\section*{Why does the angle of a channelled ion grow while friction damps its sideways motion?}

\textbf{Question.} I am following a 300~keV Be ion that slows down between \{110\} planes of GaAs. My model is a harmonic valley between two planes, plus an electronic drag force that points against the ion velocity. I leave out all scattering. Friction should damp the oscillation between the planes, so I expected the ion to become better aligned as it slows. My trajectories show the amplitude shrinking, but the rms angle to the planes gets larger. Is that a bug? And is there a law for the transverse energy as a function of the remaining energy, or do I need the drag law first?

\bigskip

\textbf{Answer.} It is not a bug. Friction reduces the transverse velocity, but it reduces the longitudinal velocity by a larger factor, and the angle is their ratio. With $E$ the longitudinal kinetic energy and $E_t$ the transverse energy, slow drag gives
\begin{equation}
\frac{E_t}{E_{t0}}=\sqrt{\frac{E}{E_0}},\qquad
\frac{A}{A_0}=\left(\frac{E}{E_0}\right)^{1/4},\qquad
\frac{\psi_{\rm rms}}{\psi_{{\rm rms},0}}=\left(\frac{E}{E_0}\right)^{-1/4}.
\label{eq:result}
\end{equation}
Here $A$ is the oscillation amplitude, $\psi_{\rm rms}$ is the rms angle to the planes over one oscillation, and the subscript 0 marks the start. The drag law drops out, provided the drag is slow in the sense stated below.

\subsection*{Premises and notation}

Let $x$ be the distance from the mid-plane of the channel, and let $z$ point along the initial velocity component parallel to the planes. The ion has mass $M$, and its motion is nonrelativistic. Write $u=dx/dt$ and $v_z=dz/dt$.

\begin{enumerate}
\item The channel potential is $U(x)=\tfrac12 kx^2$, with constant $k$ and no dependence on position along the planes. The undamped angular frequency is $\omega=\sqrt{k/M}$.
\item The drag force is $-M\Gamma\,\mathbf v$ with $\Gamma>0$. It is opposite to the full velocity vector, and $\Gamma$ has no explicit dependence on $x$. It may depend on the speed. If the magnitude of the drag force is $S(v)$, then $\Gamma=S(v)/(Mv)$.
\item There is no scattering: the potential and the drag are the only forces.
\item The drag is slow. Along the path considered, $\Gamma$ is differentiable in time, and the two numbers
\begin{equation}
\varepsilon=\max\frac{\Gamma}{2\omega},\qquad
\delta=\frac{1}{2\omega(1-\varepsilon)}\int\left|\frac{d\Gamma}{dt}\right|dt
\label{eq:small}
\end{equation}
are both small compared with 1.
\item The angle to the planes is small, so that it may be written $\psi=u/v_z$.
\end{enumerate}

The two energies are
\begin{equation}
E=\tfrac12Mv_z^2,\qquad E_t=\tfrac12Mu^2+\tfrac12kx^2 .
\label{eq:energies}
\end{equation}
The transverse energy contains the potential energy, and $E_{t0}>0$. The total kinetic energy is $E(1+\psi^2)$, so at small angles $E$ is the ion energy to leading order.

\subsection*{Step 1: the longitudinal motion}

The potential exerts no force along $z$. Newton's law is therefore
\begin{equation}
\frac{dv_z}{dt}=-\Gamma v_z .
\label{eq:vz}
\end{equation}
There is no force that could create a second velocity component parallel to the planes, so the motion stays in the $x$--$z$ plane. Define $g(t)=\int_0^t\Gamma(t')\,dt'$. Integration gives
\begin{equation}
v_z=v_{z0}\,e^{-g},\qquad E=E_0\,e^{-2g},\qquad e^{-g}=\sqrt{\frac{E}{E_0}} .
\label{eq:g}
\end{equation}
The last form lets the energy $E$ replace time as the measure of progress.

\subsection*{Step 2: the rate of transverse energy loss}

The transverse equation of motion is
\begin{equation}
\frac{du}{dt}=-\omega^2x-\Gamma u .
\label{eq:x}
\end{equation}
Differentiate $E_t$ and insert this equation, using $k=M\omega^2$:
\begin{equation}
\frac{dE_t}{dt}=Mu\frac{du}{dt}+kxu=-M\Gamma u^2 .
\label{eq:loss}
\end{equation}
The right side is never positive. Hence $E_t\le E_{t0}$ and $|x|\le\sqrt{2E_{t0}/k}$ at all later times. The potential has to be harmonic within this initial range, and the ion does not leave it.

Now average over one oscillation. When the drag is slow, the motion during one period is $x=A\cos(\omega t+\varphi)$ to leading order, with $A$ fixed during that period. The mean of $\sin^2$ over a period is $\tfrac12$, so
\begin{equation}
\langle Mu^2\rangle=\tfrac12M\omega^2A^2=\tfrac12kA^2=E_t .
\label{eq:virial}
\end{equation}
The averaged loss rate is then $dE_t/dt=-\Gamma E_t$. Step 1 gives $dE/dt=-2\Gamma E$. Dividing the two rates removes $\Gamma$:
\begin{equation}
\frac{dE_t}{dE}=\frac{E_t}{2E}.
\label{eq:ratio}
\end{equation}
This integrates to $E_t\propto\sqrt E$. The factor $\tfrac12$ has a simple origin. All of $E$ is kinetic and exposed to friction, while on average half of $E_t$ is kinetic and the other half is stored in the potential.

\subsection*{Step 3: the same result with an error bound}

The averaging step used a leading-order form of the motion. Since the ion makes many oscillations while it slows, you may ask whether small errors add up. They can be bounded with the auxiliary quantity
\begin{equation}
W=E_t+\tfrac12M\Gamma xu .
\label{eq:W}
\end{equation}
The derivative of the added term, with $du/dt$ taken from \eqref{eq:x}, is
\begin{equation}
\frac{d}{dt}\left(\tfrac12M\Gamma xu\right)
=\tfrac12M\frac{d\Gamma}{dt}xu+\tfrac12M\Gamma u^2-\tfrac12M\Gamma\omega^2x^2-\tfrac12M\Gamma^2xu .
\end{equation}
Add \eqref{eq:loss}. The $u^2$ terms combine to $-\tfrac12M\Gamma u^2$, and the terms without $d\Gamma/dt$ form $-\Gamma W$:
\begin{equation}
\frac{dW}{dt}=-\Gamma W+\tfrac12M\frac{d\Gamma}{dt}\,xu .
\label{eq:dW}
\end{equation}
No average has been taken here.

Next, bound the product $xu$. From $(|u|-\omega|x|)^2\ge0$ it follows that
\begin{equation}
M\omega|xu|\le\tfrac12Mu^2+\tfrac12M\omega^2x^2=E_t .
\label{eq:xu}
\end{equation}
Two consequences are needed. First, $W$ stays close to $E_t$:
\begin{equation}
(1-\varepsilon)E_t\le W\le(1+\varepsilon)E_t .
\label{eq:close}
\end{equation}
Second, the last term of \eqref{eq:dW} has a magnitude of at most
\begin{equation}
\frac{1}{2\omega}\left|\frac{d\Gamma}{dt}\right|E_t\le\frac{1}{2\omega(1-\varepsilon)}\left|\frac{d\Gamma}{dt}\right|W .
\end{equation}
Divide \eqref{eq:dW} by the positive quantity $W$ and integrate over time. With $\delta$ from \eqref{eq:small},
\begin{equation}
\left|\ln\frac{W}{W_0}+g\right|\le\delta .
\end{equation}
Finally, use \eqref{eq:close} at both ends of the path and $e^{-g}=\sqrt{E/E_0}$:
\begin{equation}
\frac{1-\varepsilon}{1+\varepsilon}\,e^{-\delta}\;\le\;
\frac{E_t/E_{t0}}{\sqrt{E/E_0}}\;\le\;
\frac{1+\varepsilon}{1-\varepsilon}\,e^{\delta}.
\label{eq:bound}
\end{equation}
Both limits tend to 1 as $\varepsilon$ and $\delta$ tend to zero. This proves the square-root law for slow drag. The bound contains no factor that counts oscillations, so the averaging errors do not accumulate with their number when $\Gamma$ is monotonic in time. In that case the integral in \eqref{eq:small} equals the net change of $\Gamma$, which is at most $2\varepsilon\omega$, and therefore $\delta\le\varepsilon/(1-\varepsilon)$.

\subsection*{Step 4: amplitude and angle}

At a turning point $u=0$, so $E_t=\tfrac12kA^2$ and
\begin{equation}
A=\sqrt{\frac{2E_t}{k}}\;\propto\;E_t^{1/2}\;\propto\;E^{1/4}.
\end{equation}
For the angle, \eqref{eq:virial} gives $\langle u^2\rangle=E_t/M$, and \eqref{eq:energies} gives $v_z^2=2E/M$. The change of $v_z$ during one period is a higher-order correction for slow drag. Hence
\begin{equation}
\psi_{\rm rms}=\sqrt{\frac{\langle u^2\rangle}{v_z^2}}=\sqrt{\frac{E_t}{2E}}
\;\propto\;\left(\frac{E^{1/2}}{E}\right)^{1/2}=E^{-1/4}.
\label{eq:psi}
\end{equation}
This completes \eqref{eq:result}. It also resolves your puzzle: the rms transverse velocity falls as $E^{1/4}$, the longitudinal velocity falls as $E^{1/2}$, and their ratio grows.

The plot below shows the slow-drag laws \eqref{eq:result} for an ion that starts at $E_0=$~300~keV, each quantity divided by its initial value. The ion slows from right to left: the amplitude and the transverse energy fall, while the rms angle rises.

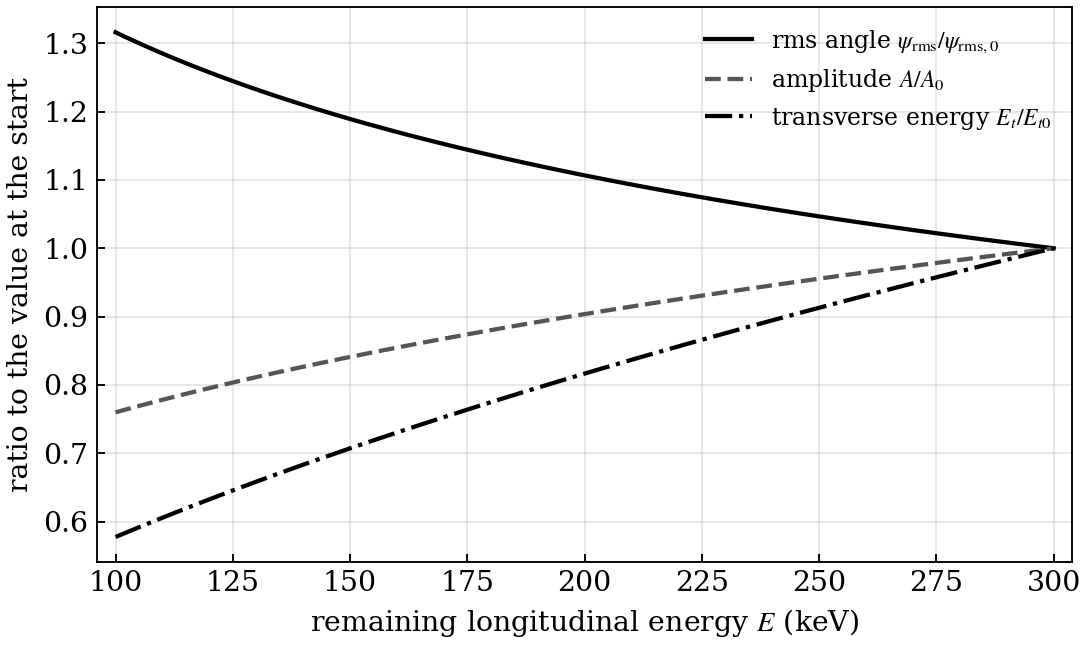

\subsection*{Two drag laws solved directly}

\textbf{Drag proportional to speed.} Here $\Gamma$ is constant, and for $\Gamma<2\omega$ equation \eqref{eq:x} has the solution
\begin{equation}
x=C\,e^{-\Gamma t/2}\cos(\Omega t+\varphi),\qquad \Omega^2=\omega^2-\tfrac14\Gamma^2 .
\end{equation}
Substitution into \eqref{eq:W} gives $W=\tfrac12M\Omega^2C^2e^{-\Gamma t}$, without any ripple. The envelope of $x$ decays as $e^{-\Gamma t/2}=(E/E_0)^{1/4}$.

\textbf{Drag of constant magnitude $S$.} At small angles the speed in $\Gamma=S/(Mv)$ may be replaced by $v_z$. Then $v_z$ falls linearly in time. Let $\tau=Mv_z/S$ be the time left until it would reach zero, so that $\Gamma=1/\tau$. Because $d/dt=-d/d\tau$, equation \eqref{eq:x} becomes
\begin{equation}
\frac{d^2x}{d\tau^2}-\frac1\tau\frac{dx}{d\tau}+\omega^2x=0 .
\end{equation}
One solution is $x=C\tau J_1(\omega\tau)$, with $u=-C\omega\tau J_0(\omega\tau)$, where $J_0$ and $J_1$ are Bessel functions. Its transverse energy is
\begin{equation}
E_t=\tfrac12MC^2\omega^2\tau^2\left[J_0^2(\omega\tau)+J_1^2(\omega\tau)\right]
\;\longrightarrow\;\frac{MC^2\omega\tau}{\pi}\qquad(\omega\tau\gg1),
\end{equation}
since the bracket tends to $2/(\pi\omega\tau)$. Thus $E_t\propto\tau\propto v_z\propto\sqrt E$. The drag law differs, the dependence on time differs, and the dependence on $E$ is the same. The condition $\omega\tau\gg1$ is again $\Gamma\ll\omega$.

\subsection*{Does the growing angle mean that the ion is leaving the channel?}

Not in this model. Suppose the harmonic valley ends at $|x|=h$. An ion crossing the mid-plane at angle $\psi$ has $E_t=E\psi^2$. It just reaches the edge if this equals $\tfrac12kh^2$, which defines an edge angle
\begin{equation}
\psi_h=h\sqrt{\frac{k}{2E}} .
\end{equation}
This angle grows as $E^{-1/2}$, faster than $\psi_{\rm rms}$. Their ratio is
\begin{equation}
\frac{\psi_{\rm rms}}{\psi_h}=\frac{A}{\sqrt2\,h}\;\propto\;E^{1/4},
\end{equation}
which decreases as the ion slows. The ion sinks deeper into the valley while its angle increases.

A useful check on your trajectories is the product
\begin{equation}
A\,\psi_{\rm rms}=\frac{E_t}{\sqrt{kE}} ,
\end{equation}
which stays constant to leading order because $E_t\propto\sqrt E$. If your code applied the drag along $z$ alone, \eqref{eq:loss} would be replaced by $dE_t/dt=0$. The amplitude would then stay fixed, the angle would grow as $E^{-1/2}$, and this product would drift upwards.

\subsection*{Numbers for your case}

Take the Be ion with mass 9.012~amu from $E_0=$~300~keV down to $E=$~100~keV. It enters parallel to the planes at a distance $A_0=$~0.05~nm from the mid-plane. For the \{110\} channel I use a model with two assumed parameters: a curvature $k=$~12~keV/nm$^2$, and a drag force along the planes of 200~eV/nm at entry. I also assume drag proportional to speed, so $\Gamma$ is constant. The results below belong to this model and are not measured properties of GaAs.

First check that the drag is slow. The entry velocity is $v_{z0}=\sqrt{2E_0/M}$, and the drag force along $z$ is $M\Gamma v_{z0}$. This gives
\begin{equation}
\Gamma=0.845\ {\rm ps}^{-1},\qquad
\omega=358\ {\rm ps}^{-1},\qquad
\varepsilon=\frac{\Gamma}{2\omega}=0.12\,\% .
\end{equation}
Since $\Gamma$ is constant, $\delta=0$. By \eqref{eq:bound}, the ratio $E_t/E_{t0}$ then lies within 0.24\,\% of $\sqrt{E/E_0}$.

The slowing takes a time $t=\Gamma^{-1}\ln(v_{z0}/v_z)$, or 650~fs. That corresponds to $\omega t/2\pi=$~37.1 undamped periods. Equation \eqref{eq:vz} also gives $dv_z/dz=-\Gamma$, so the path along the planes is $(v_{z0}-v_z)/\Gamma=$~1270~nm.

The initial transverse energy is $\tfrac12kA_0^2$. The laws in \eqref{eq:result} and the angle formula \eqref{eq:psi} then give

\begin{center}
\begin{tabular}{lccc}
 & at 300 keV & at 100 keV & factor \\
\hline
$E_t$ (eV) & 15 & 8.66 & 0.577 \\
$A$ (nm) & 0.05 & 0.0380 & 0.760 \\
$\psi_{\rm rms}$ (mrad) & 5 & 6.58 & 1.32 \\
\end{tabular}
\end{center}

So in this model the ion ends with a transverse energy of 8.66~eV and an amplitude of 0.0380~nm, while its rms angle has risen from 5 to 6.58~mrad.